Divergence order of gradient expansions in exponential tails

Result in brief

Take a density that decays as n ∝ exp(−2κz). The exchange term with 2m gradients then varies as n^((4−2m)/3), and the kinetic term with 2m gradients as n^((5−2m)/3). Exchange converges at orders 0 and 2. At order 4 it grows in proportion to the volume of the tail, unless one coefficient vanishes. The kinetic series converges through order 4, and order 6 is the first that diverges, provided its tail coefficient is nonzero. One exponential is enough to show all of this in closed form.

Conventions

The density n is spin-unpolarised, and kF = (3π²n)^(1/3) is the local Fermi wavenumber. Write K = e²/(4πε₀). The reduced gradient and the reduced Laplacian are

p = |∇n|²/(4 kF² n²)
q = ∇²n/(4 kF² n)

The local exchange energy density is −K kF⁴/(4π³). The gradient expansion multiplies it by

1 + (10/81) p + (146/2025) q² − (73/405) p q + D p² + ...

D is kept as a symbol until numbers are needed. "Order 2m" means all terms with 2m gradients in total. Each such term is taken to be a product of derivatives of n, divided by powers of n and by kF^(2m).

The model: one exponential outside a metal contact

A flat metal contact faces vacuum, which fills z > 0. All electrons in the tail are taken to lie at an energy W below the vacuum level, with no momentum along the surface and no potential in the vacuum. Their orbitals decay as exp(−κz), so

n(z) = n₀ exp(−2κz), κ = √(2 mₑ W)/ħ

The model covers the slab 0 < z < L, and all energies below are per unit area of surface.

Step 1. Both reduced variables are equal.
Since n′ = −2κn and n″ = 4κ²n,

p = q = P, P(z) = κ²/kF² = P₀ exp(4κz/3), P₀ = κ²/k₀²

with k₀ = (3π²n₀)^(1/3).

Step 2. Each order collapses to one power.
In a term of order 2m, the 2m derivatives give κ^(2m) times a number. The whole order is therefore aₘ P^m times the local energy density, where aₘ is a pure number. The series above gives

a₀ = 1
a₁ = 10/81
a₂ = 146/2025 − 365/2025 + D = D − 219/2025 = D − 73/675

Step 3. Count powers of the density.
The local energy density varies as n^(4/3) and P as n^(−2/3). Their product at order 2m varies as n^((4−2m)/3), which is exp(−4(2−m)κz/3).

Step 4. Integrate over the slab.

E₀(L) = −(3/32) [K k₀⁴/(π³κ)] [1 − exp(−8κL/3)]
E₂(L) = −(5/216) [K k₀² κ/π³] [1 − exp(−4κL/3)]
E₄(L) = (73/675 − D) [K κ⁴/(4π³)] L

The subscript on E is the gradient order. As L → ∞, E₀ and E₂ approach finite limits with the ratio E₂/E₀ = (20/81) P₀. E₄ grows linearly with L when D ≠ 73/675. Multiplied by the surface area, it is proportional to the volume of the slab.

Order 6 gives an integrand proportional to a₃ n^(−2/3). For a₃ ≠ 0, its integral grows as exp(4κL/3).

What sets the fourth-order density

E₄/L does not contain n₀. Inserting κ gives

E₄/L = (73/675 − D) K mₑ² W²/(π³ħ⁴)

The barrier W alone fixes this energy per volume, once D is chosen. Doubling W multiplies it by four.

Partial integration cannot remove it. Two equivalent forms of the fourth-order integrand differ by the divergence of a flux. That flux contains three derivatives and is unchanged when n is multiplied by a constant. On the exponential it is a constant times κ³; for example, (n′/n)³ = −8κ³. The divergence of a constant is zero, so a₂ is the same in every such form.

Numbers for the model

Three model parameters are assumed: a barrier W = 4.5 eV, a starting density n₀ = 10²³ cm⁻³ and D = 0. They give

κ = 1.09 Å⁻¹
k₀ = 1.44 Å⁻¹
P₀ = 0.573
a₂ = −0.108

P reaches 1 at z = (3/(4κ)) ln(1/P₀) = 0.385 Å. Beyond this point P^m increases with m, so higher powers of P are larger than lower ones.

Exchange contributions up to the distance L, in meV/Å²:

L (Å) | E₀ | E₂ | E₄
1 | −161 | −18.4 | 17.5
5 | −170 | −24.1 | 87.6
20 | −170 | −24.1 | 350

With this D the fourth-order energy is positive, opposite in sign to the local exchange energy. It equals the magnitude of the full local tail energy, E₀(∞), at

L* = 3/[8κ (73/675 − D) P₀²] = 9.72 Å

In the last row of the table, E₄ is larger than |E₀|.

|E₀| and |E₂| level off within the first few ångströms, while E₄ keeps rising along a straight line and overtakes |E₀| at L*. The curves show the three exchange contributions against the distance L, with W = 4.5 eV, n₀ = 10²³ cm⁻³ and D = 0 held fixed.

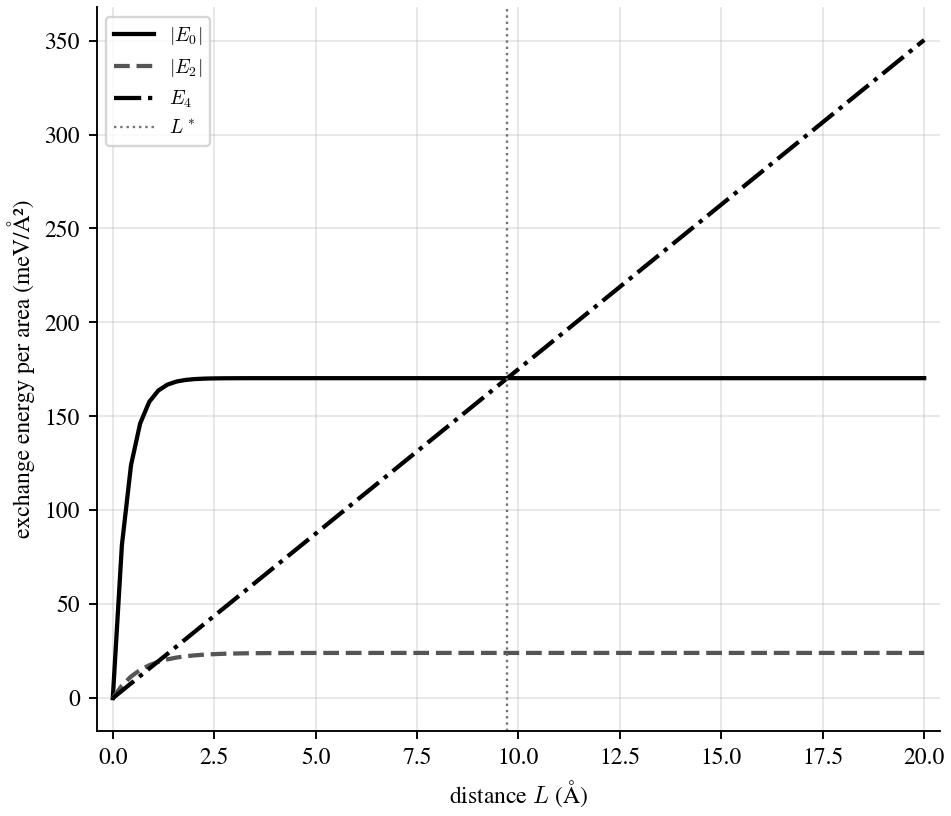

The kinetic series in the same tail

The local kinetic energy density of noninteracting electrons is ħ²kF⁵/(10π²mₑ). After partial integration of the second- and fourth-order terms, the gradient expansion multiplies it by

1 + (5/27) p + (8/81) q² − (1/9) p q + (8/243) p² + ...

Setting p = q = P gives the tail coefficients

c₀ = 1, c₁ = 5/27, c₂ = 8/81 − 9/81 + 8/243 = 5/243

The local energy density now varies as n^(5/3), so order 2m varies as n^((5−2m)/3). For m ≤ 2 the integral over the whole tail is finite:

T₂ₘ = cₘ P₀^m [ħ²k₀⁵/(10π²mₑ)] · 3/[2κ(5−2m)]

The model gives T₀ = 130 meV/Å², T₂ = 23.0 meV/Å² and T₄ = 4.39 meV/Å². The ratios are T₂/T₀ = (25/81) P₀ and T₄/T₀ = (25/243) P₀².

The flux of a partial integration varies as n at order 2 and as n^(1/3) at order 4. It tends to zero as z → ∞ but need not vanish at z = 0. The values of c₁, c₂, T₂ and T₄ therefore belong to the chosen form of the integrand, while the convergence does not depend on it.

At order 6 the integrand is c₃ ħ²κ⁶/(10π²mₑkF), which varies as n^(−1/3). For c₃ ≠ 0, its integral grows as exp(2κL/3). Here the flux of a partial integration also varies as n^(−1/3), and its divergence need not vanish. The number c₃ therefore belongs to the chosen form of the sixth-order integrand.

Power counting for both series:

Order | Exchange integrand | Kinetic integrand
0 | n^(4/3), converges | n^(5/3), converges
2 | n^(2/3), converges | n, converges
4 | constant, grows as volume if a₂ ≠ 0 | n^(1/3), converges
6 | n^(−2/3), diverges if a₃ ≠ 0 | n^(−1/3), diverges if c₃ ≠ 0

Comparison with the general spherical tail

Let a finite system have the tail n ∝ r^b exp(−2κr), with b a constant. Then

|∇n|²/n² = (2κ − b/r)²
∇²n/n = 4κ² − 4κ(b+1)/r + b(b+1)/r²

Both tend to 4κ² as r → ∞. Hence p and q both approach κ²/kF², in the sense that their ratios to it tend to 1. The flat model has this equality at every z; the sphere reaches it in the limit.

For b = 0 the sphere has p = κ²/kF² and q = p(1 − y), with y = 1/(κr). The fourth-order exchange energy density becomes

−[K κ⁴/(4π³)] [a₂ + (73/2025) y + (146/2025) y²]

Integrated with the weight 4πr² out to a radius R, the three terms in the second bracket grow as R³, R² and R. For a₂ ≠ 0 the first one dominates as R → ∞, and the energy is

E₄ ≈ −a₂ [K κ⁴/(4π³)] · 4πR³/3

This is the flat model's energy per volume times the volume of the sphere.

Consequence for an enhancement factor

Suppose a functional replaces the series by a factor F multiplying the local exchange energy density, and that F behaves as P^γ far out in the tail. The integrand then varies as exp(−4(2−γ)κz/3). The tail energy is finite for γ < 2 and diverges for γ ≥ 2. A bounded F therefore gives a finite tail energy, while a polynomial that keeps a nonzero P² term as its highest power gives an energy proportional to the volume.

Premises used

The power counting needs an exponential density tail and terms built from local derivatives of n. In the flat model, the fourth-order exchange divergence also needs D ≠ 73/675, and the sixth-order kinetic divergence needs c₃ ≠ 0.